# Width error across the border of a fogged region

## Statement

An area of mean exposure density $\rho$ fills the half-plane $x>0$; the density is zero for $x<0$. A test line at signed distance $x$ inside the area widens, to first order in the fogging level, by

$$\Delta W(x)=\sqrt{\pi}\,\alpha\,\theta\rho\left[1+\operatorname{erf}(x/\gamma)\right].$$

**Conventions and premises.**

- The forward kernel is $e^{-r^2/\alpha^2}/(\pi\alpha^2)$ and the fogging kernel is $\theta e^{-r^2/\gamma^2}/(\pi\gamma^2)$. Energies are in units of the forward-scattering level inside a large area exposed at the line dose.
- $\rho$ is the area-averaged dose divided by the line dose, with all exposures included.
- The line is long, and its width $w$ satisfies $\alpha\ll w\ll\gamma$.
- Backscatter has range $\beta\ll\gamma$. Its correction leaves a constant level $b$ at the line edges; fogging stays uncorrected.
- The printed line is the region where the energy exceeds the threshold $\tfrac12+b$.

## Wrong attempt

**This attempt reaches a wrong answer.** The fogging level is written as

$$F(x)=F(0)\left[1+\operatorname{erf}(x/\gamma)\right].$$

The border is taken to see the full level of the area:

$$F(0)=\theta\rho.$$

Each edge moves outward by $\sqrt{\pi}\,\alpha F$, as proved below. The two edges together give

$$\Delta W_{\text{wrong}}(x)=2\sqrt{\pi}\,\alpha\,\theta\rho\left[1+\operatorname{erf}(x/\gamma)\right].$$

## Symptom

For $x\to\infty$ the attempt gives $F\to2\theta\rho$. The fogging kernel integrates to $\theta$, so a whole plane of density $\rho$ gives $\theta\rho$. Half a plane cannot give more than the whole plane.

## Faulty line

The fault is $F(0)=\theta\rho$. Seen from the border, the exposed half-plane and its empty mirror image carry equal shares of the kernel. Hence $F(0)=\theta\rho/2$.

## Mended derivation

**Fogging level.** Integration of the kernel along the border leaves

$$F(x)=\frac{\theta\rho}{\sqrt{\pi}\,\gamma}\int_0^\infty e^{-(x-x')^2/\gamma^2}\,dx'=\frac{\theta\rho}{2}\left[1+\operatorname{erf}(x/\gamma)\right].$$

**Edge shift.** At distance $s$ outside an edge, the forward energy for $w\gg\alpha$ is $\tfrac12\operatorname{erfc}(s/\alpha)$. Since $w\ll\gamma$, both edges see the same $F$. The threshold condition for the shift $\delta$ is

$$\tfrac12\operatorname{erfc}(\delta/\alpha)+b+F=\tfrac12+b
\quad\Longrightarrow\quad \operatorname{erf}(\delta/\alpha)=2F.$$

To first order, $\operatorname{erf}(\delta/\alpha)=2\delta/(\sqrt{\pi}\,\alpha)$, so $\delta=\sqrt{\pi}\,\alpha F$. The widening is $\Delta W=2\delta$, which is the stated result.

## Size of the error

The model mask writer has a bare metal objective plate, represented by an assumed $\theta=0.05$. Further assumed parameters are $\alpha=30$ nm, $\beta=0.01$ mm and $\gamma=10$ mm. The given conditions are $\rho=0.5$ and $w=200$ nm.

| $x$ (mm) | $\Delta W$ (nm) | $\Delta W_{\text{wrong}}$ (nm) | Excess (nm) |
|---:|---:|---:|---:|
| −5 | 0.637 | 1.27 | 0.637 |
| 0 | 1.33 | 2.66 | 1.33 |
| 5 | 2.02 | 4.04 | 2.02 |

The slip doubles the predicted widening at every $x$. Its excess is proportional to $\theta$: for a comparison plate with a smaller assumed $\theta=0.02$, the excess at the border is 0.532 nm, against 1.33 nm for the bare plate.

The signed distance $x$ runs across the border in the plot of $\Delta W$ and $\Delta W_{\text{wrong}}$, with $\alpha=30$ nm, $\gamma=10$ mm, $\theta=0.05$ and $\rho=0.5$ held fixed. The horizontal line marks the widening for a whole plane of density $\rho$, 2.66 nm. The correct curve approaches this line from below deep inside the area, whereas the wrong one already crosses it at the border and levels off at twice its height.

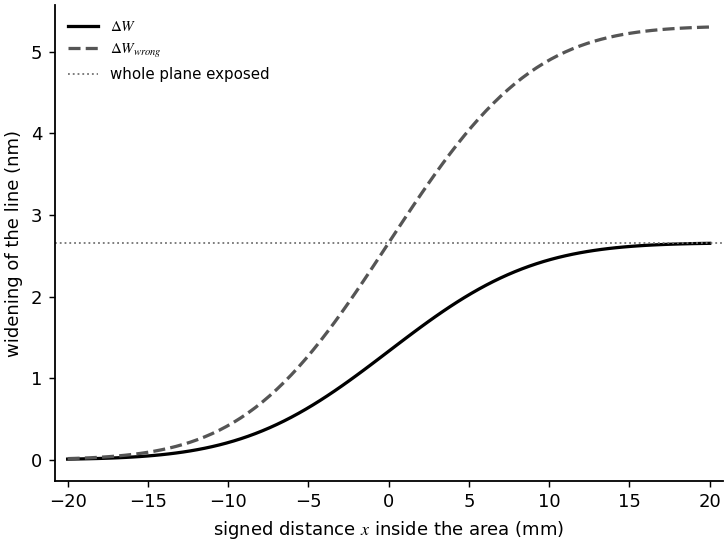

